# Core temperature and melting radius of a polysilicon rod with thermal conductivity $B/T$

## Problem

A long polysilicon rod of circular cross-section and radius $R$ is deposited from silane and heated by an electric current along its axis. Its surface is at the absolute temperature $T_s$, and heat conducted from the interior leaves through the surface with flux density $q$. The thermal conductivity of the solid is $k(T)=B/T$.

(a) Show that the Joule heating is uniform if the electrical conductivity is uniform, and express it through the current.

(b) Find the heat flux density at every radius.

(c) Find the temperature profile and the core temperature $T_c$.

(d) Find the radius $R_m$ at which the core reaches the melting temperature $T_m$, and its response to small changes of the data.

(e) Express the melting condition through the power per unit length and through the current.

(f) Compare the result with that for a conductivity held at its surface value.

(g) Find the mean temperature of the cross-section and the place of the steepest temperature gradient.

(h) Evaluate the results for a model rod with a surface temperature of 1100 K.

## Premises and conventions

1. The rod is straight and long, and its end regions are left out. All fields are independent of the axial coordinate $z$ and of the azimuth. The radial coordinate $r$ runs from $0$ on the axis to $R$ at the surface.
2. The current is steady and flows parallel to the axis. The electrical conductivity $\sigma$ has the same value throughout the rod.
3. The temperature is steady. When rods of different radius are compared, each is taken in its own steady state, with the same $T_s$, $q$ and $B$.
4. Heat moves inside the rod by conduction according to Fourier's law, with $k=B/T$. The constant $B$ is positive, and its unit is W/m, because $k$ has the unit W/(m K) and $T$ is in kelvin.
5. Flux densities are positive when directed outward, and $q>0$. The flux $q$ is the heat conducted to the surface from inside, per unit area and time.
6. The rod is solid throughout. The solid exists up to the melting temperature $T_m$, with $T_m>T_s$, and not above it.

## Solution

### (a) Uniform Joule heating

By premise 2 and Ohm's law, the electric field is axial, $\mathbf E=E_z\,\hat{\mathbf z}$. By premise 1, $E_z$ can depend on $r$ alone. For a steady current the magnetic field is constant in time, so Faraday's law gives $\nabla\times\mathbf E=0$. The azimuthal component of this equation is

$$
\frac{\partial E_r}{\partial z}-\frac{\partial E_z}{\partial r}=0 .
$$

Since $E_r=0$, it follows that $dE_z/dr=0$. The field therefore has one value $E$ over the whole cross-section. The heat produced per unit volume and time is

$$
Q=\mathbf J\cdot\mathbf E=\sigma E^2 ,
$$

and it is uniform because both $\sigma$ and $E$ are uniform.

The total current is $I=\pi R^2\sigma E$. Solving for $E$ and inserting it gives

$$
Q=\sigma\left(\frac{I}{\pi R^2\sigma}\right)^2=\frac{I^2}{\pi^2R^4\sigma}.
$$

The thermal problem below needs the uniformity of $Q$. The link to the current is used again in part (e).

### (b) Heat flux density inside the rod

Let $j(r)$ be the outward heat flux density at radius $r$. Consider a hollow cylinder of length $L$ between the radii $a$ and $r$, with $0<a<r\le R$. In the steady state its stored energy is constant. The heat leaving through the outer face, less the heat entering through the inner face, equals the heat produced between them:

$$
2\pi rL\,j(r)-2\pi aL\,j(a)=\int_a^r Q\,2\pi s L\,ds=\pi L Q\,(r^2-a^2).
$$

No heat crosses the end faces, because the temperature does not depend on $z$.

Now let $a\to0$. The term $2\pi aL\,j(a)$ is the heat emerging from a thin cylinder around the axis. There is no line source on the axis, so this term tends to zero. What remains is

$$
2\pi rL\,j(r)=\pi r^2LQ
\qquad\Longrightarrow\qquad
j(r)=\frac{Qr}{2}.
$$

At the surface the flux density is $q$ by definition. Hence

$$
q=\frac{QR}{2},\qquad Q=\frac{2q}{R},\qquad j(r)=q\,\frac{r}{R}.
$$

The flux density rises linearly from zero on the axis to $q$ at the surface. The thermal conductivity has not entered, so this result holds for every form of $k(T)$ under the stated geometry and uniform heating.

The relation $Q=2q/R$ also shows what a comparison at fixed $q$ means: a thicker rod has a lower heating density, in inverse proportion to its radius.

### (c) Temperature profile and core temperature

Fourier's law for the outward flux density is

$$
j(r)=-k(T)\frac{dT}{dr}=-\frac{B}{T}\frac{dT}{dr}.
$$

Because $T$ is an absolute temperature and positive, the quotient on the right is the derivative of a logarithm:

$$
\frac1T\frac{dT}{dr}=\frac{d\ln(T/T_s)}{dr}.
$$

Inserting $j(r)=qr/R$ gives an equation whose right side depends on $r$ alone:

$$
\frac{d\ln(T/T_s)}{dr}=-\frac{q\,r}{BR}.
$$

Integrate from a radius $r$ to the surface, where $T=T_s$ and the logarithm is zero:

$$
0-\ln\frac{T(r)}{T_s}=-\frac{q}{BR}\int_r^R s\,ds
=-\frac{q}{2BR}\,(R^2-r^2).
$$

Changing the sign and taking the exponential yields the profile

$$
T(r)=T_s\exp\!\left[\frac{qR}{2B}\left(1-\frac{r^2}{R^2}\right)\right].
$$

The logarithm is one-to-one on positive temperatures, so this is the one profile that satisfies the premises.

**Check by substitution.** Differentiating the profile gives

$$
\frac{dT}{dr}=-\frac{q\,r}{BR}\,T(r),
\qquad
-\frac{B}{T}\frac{dT}{dr}=\frac{qr}{R}.
$$

The second expression equals $q$ at $r=R$, as required. The heat produced per unit volume follows from the divergence of the flux in cylindrical coordinates:

$$
\frac1r\frac{d}{dr}\left(r\,\frac{qr}{R}\right)=\frac{2q}{R}=Q .
$$

Both the surface condition and the energy balance are satisfied.

**Core temperature.** The derivative $dT/dr$ is negative for $0<r\le R$, so the temperature falls from the axis outward and is highest on the axis. Setting $r=0$ gives

$$
\boxed{T_c=T_s\exp\!\left(\frac{qR}{2B}\right)}
$$

It is convenient to write

$$
x=\frac{qR}{2B}=\ln\frac{T_c}{T_s}.
$$

The quantity $x$ is dimensionless: $qR$ has the unit W/m, which is also the unit of $B$.

### (d) Melting radius

At fixed $T_s$, $q$ and $B$, the core temperature changes with radius according to

$$
\frac{dT_c}{dR}=\frac{q}{2B}\,T_c>0 .
$$

It increases strictly from $T_s$, its limit for $R\to0$, and grows without bound. It therefore passes the value $T_m>T_s$ at one radius and no other. Setting $T_c=T_m$ and taking the logarithm,

$$
\ln\frac{T_m}{T_s}=\frac{qR_m}{2B}
\qquad\Longrightarrow\qquad
\boxed{R_m=\frac{2B}{q}\ln\frac{T_m}{T_s}}
$$

For $R<R_m$ the core lies below $T_m$. Since the core is the hottest place, the whole cross-section is then below the melting temperature. For $R>R_m$ the formula would put the core above $T_m$, which contradicts premise 6. No fully solid steady state with the given $T_s$ and $q$ exists beyond $R_m$.

Eliminating $q/(2B)$ between the two boxed results expresses the core temperature of a thinner rod through its fraction of the melting radius:

$$
T_c=T_s\left(\frac{T_m}{T_s}\right)^{R/R_m},\qquad 0<R\le R_m .
$$

At half the melting radius the core temperature is thus the geometric mean $\sqrt{T_sT_m}$.

**Response to small changes.** Take the logarithm of $R_m$ and differentiate:

$$
\frac{dR_m}{R_m}=\frac{dB}{B}-\frac{dq}{q}
+\frac{1}{\ln(T_m/T_s)}\left(\frac{dT_m}{T_m}-\frac{dT_s}{T_s}\right).
$$

The last term follows from $d\ln(T_m/T_s)=dT_m/T_m-dT_s/T_s$. A higher flux or a hotter surface lowers the melting radius, and a larger $B$ raises it. The quantities $q$ and $T_s$ are varied independently here. If a heat-loss law ties $q$ to $T_s$, the change $dq$ that belongs to $dT_s$ has to be inserted in the same formula.

### (e) Power and current at melting

The heat released per unit length of rod is

$$
P'=\pi R^2Q=2\pi Rq .
$$

Replacing $qR$ by $P'/(2\pi)$ in the core temperature gives

$$
T_c=T_s\exp\!\left(\frac{P'}{4\pi B}\right).
$$

The radius has dropped out. At a given surface temperature, the core temperature depends on the power per unit length and on $B$. The core reaches melting when

$$
P'_m=4\pi B\ln\frac{T_m}{T_s}.
$$

This value is the same for thin and thick rods. The radius enters the melting condition at fixed $q$ because the surface area per unit length, and with it $P'$, grows in proportion to $R$.

The corresponding current follows from part (a). There

$$
P'=\pi R^2Q=\frac{I^2}{\pi R^2\sigma},
$$

so that $I^2=\pi R^2\sigma P'$. With $P'=P'_m$,

$$
I_m=2\pi R\sqrt{\sigma B\ln\frac{T_m}{T_s}} .
$$

This is the current at which the core of a rod of radius $R$ reaches $T_m$ while its surface is at $T_s$. The flux density that accompanies it is $q=P'_m/(2\pi R)$. If $q$ is prescribed instead, the radius in this expression is $R_m$.

### (f) Comparison with a constant conductivity

Suppose the conductivity is held at its surface value $k_s=B/T_s$ throughout the rod. The flux density $j=qr/R$ is unchanged, because part (b) did not use $k$. Fourier's law then reads

$$
\frac{dT}{dr}=-\frac{q\,r}{k_sR},
$$

and integration from $r$ to $R$ gives the parabola

$$
T(r)=T_s+\frac{qR}{2k_s}\left(1-\frac{r^2}{R^2}\right).
$$

With $k_s=B/T_s$ its core temperature is

$$
T_c^{(0)}=T_s\left(1+\frac{qR}{2B}\right)=T_s(1+x).
$$

The difference between the two core temperatures is

$$
T_c-T_c^{(0)}=T_s\,(e^x-1-x)=T_s\int_0^x(e^t-1)\,dt>0
\qquad(x>0),
$$

since the integrand is positive for $t>0$. The constant-conductivity estimate is too low. The reason is contained in $k=B/T$: the hotter interior conducts less well than the surface, and a steeper gradient is needed to carry the same flux.

Setting $T_c^{(0)}=T_m$ gives the corresponding melting radius

$$
R_m^{(0)}=\frac{2B}{q}\left(\frac{T_m}{T_s}-1\right).
$$

For $y=T_m/T_s>1$,

$$
\ln y=\int_1^y\frac{dt}{t}<\int_1^y dt=y-1 ,
$$

so $R_m<R_m^{(0)}$. A calculation with the surface conductivity places the onset of melting at too large a radius.

### (g) Mean temperature and steepest gradient

**Mean temperature.** The mean over the cross-section is

$$
\overline T=\frac{1}{\pi R^2}\int_0^R T(r)\,2\pi r\,dr .
$$

Substitute $v=r^2/R^2$, for which $dv=2r\,dr/R^2$:

$$
\overline T=T_s\int_0^1e^{x(1-v)}\,dv
=T_s\,\frac{e^x-1}{x}
=\frac{T_c-T_s}{\ln(T_c/T_s)} .
$$

The last form uses $T_se^x=T_c$ and $x=\ln(T_c/T_s)$. The mean temperature is the logarithmic mean of the core and surface temperatures. At the melting radius, $T_c$ is replaced by $T_m$.

**Steepest gradient.** With $u=r/R$, the magnitude of the gradient from part (c) is

$$
\left|\frac{dT}{dr}\right|=\frac{qT_s}{B}\,u\,e^{x(1-u^2)} .
$$

Two factors compete: the flux grows with $u$, whereas the temperature, and with it $1/k$, falls with $u$. The derivative of the variable part is

$$
\frac{d}{du}\left[u\,e^{x(1-u^2)}\right]=(1-2xu^2)\,e^{x(1-u^2)} .
$$

If $x\le\tfrac12$, this is positive for $0\le u<1$, and the gradient is steepest at the surface. Its value there is

$$
\left|\frac{dT}{dr}\right|_{r=R}=\frac{qT_s}{B},
$$

which does not contain the radius. If $x>\tfrac12$, the derivative changes from positive to negative at $u=1/\sqrt{2x}<1$, and the steepest gradient lies inside the rod at $r=R/\sqrt{2x}$.

At the melting radius $x=\ln(T_m/T_s)$. The first case then applies when $T_m/T_s\le\sqrt e$, and the second when the ratio is larger.

### (h) Numerical illustration

The rod is deposited from silane and has a surface temperature of 1100 K. The other data are assumed parameters of a model rod: a conductivity constant $B$ of 3 × 10⁴ W/m, a surface flux density $q$ of 1.5 × 10⁵ W/m² and a melting temperature $T_m$ of 1700 K. The results belong to this model.

**Melting radius.** The logarithm of the temperature ratio is

$\ln(T_m/T_s)$ = 0.4353.

The length $2B/q$ is 400 mm. Their product is the melting radius:

**$R_m$ = 174 mm.**

**State of the rod at this radius.** The formulas of parts (b), (e) and (g) give the following values.

| Quantity | Formula | Value |
|---|---|---|
| Heating density | $2q/R_m$ | 1.72 W/cm³ |
| Power per unit length | $4\pi B\ln(T_m/T_s)$ | 164 kW/m |
| Mean temperature | $(T_m-T_s)/\ln(T_m/T_s)$ | 1378 K |
| Surface gradient | $qT_s/B$ | 5.50 K/mm |

Since $\ln(T_m/T_s)$ is below $\tfrac12$, the surface gradient in the table is the steepest in the rod.

**A thinner rod.** For a radius of 75 mm and the same $T_s$, $q$ and $B$, the exponent $qR/(2B)$ is 0.188. The core temperature is

$T_c$ = 1327 K,

which lies below the assumed melting temperature, as it must for $R<R_m$.

**Effect of the falling conductivity.** With the conductivity held at its surface value, 27.3 W/(m K), the melting radius would come out as 218 mm. This exceeds the value for $k=B/T$ by the factor 1.25.

The plot below shows the core temperature against the rod radius for both conductivities, with $T_s$ = 1100 K, $q$ = 1.5 × 10⁵ W/m² and $B$ = 3 × 10⁴ W/m held fixed. The two curves start together at $T_s$ and separate as the radius grows, so that the curve for $k=B/T$ reaches $T_m$ at the smaller radius. Above the line $T_m$ the curves only continue the formulas, since no fully solid rod exists there.

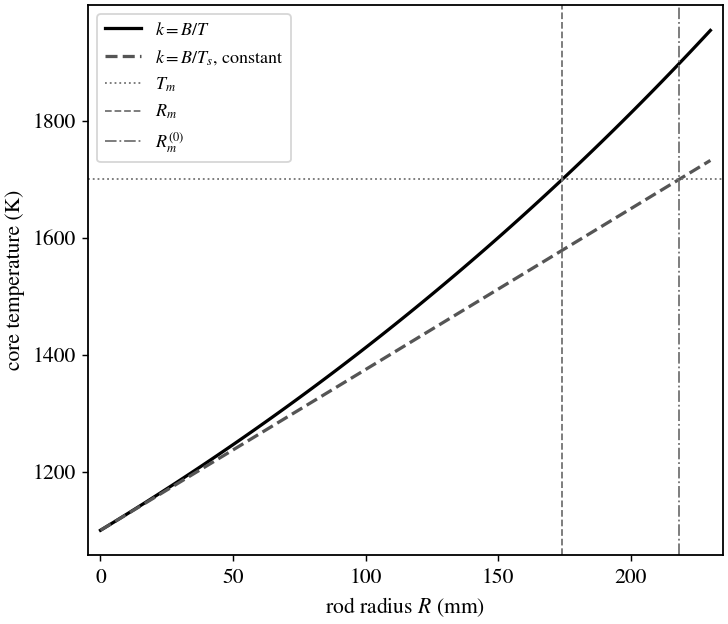

**Effect of the surface temperature.** To first order, a rise of $T_s$ by 1 percent at fixed $q$, $B$ and $T_m$ lowers $R_m$ by 2.30 percent.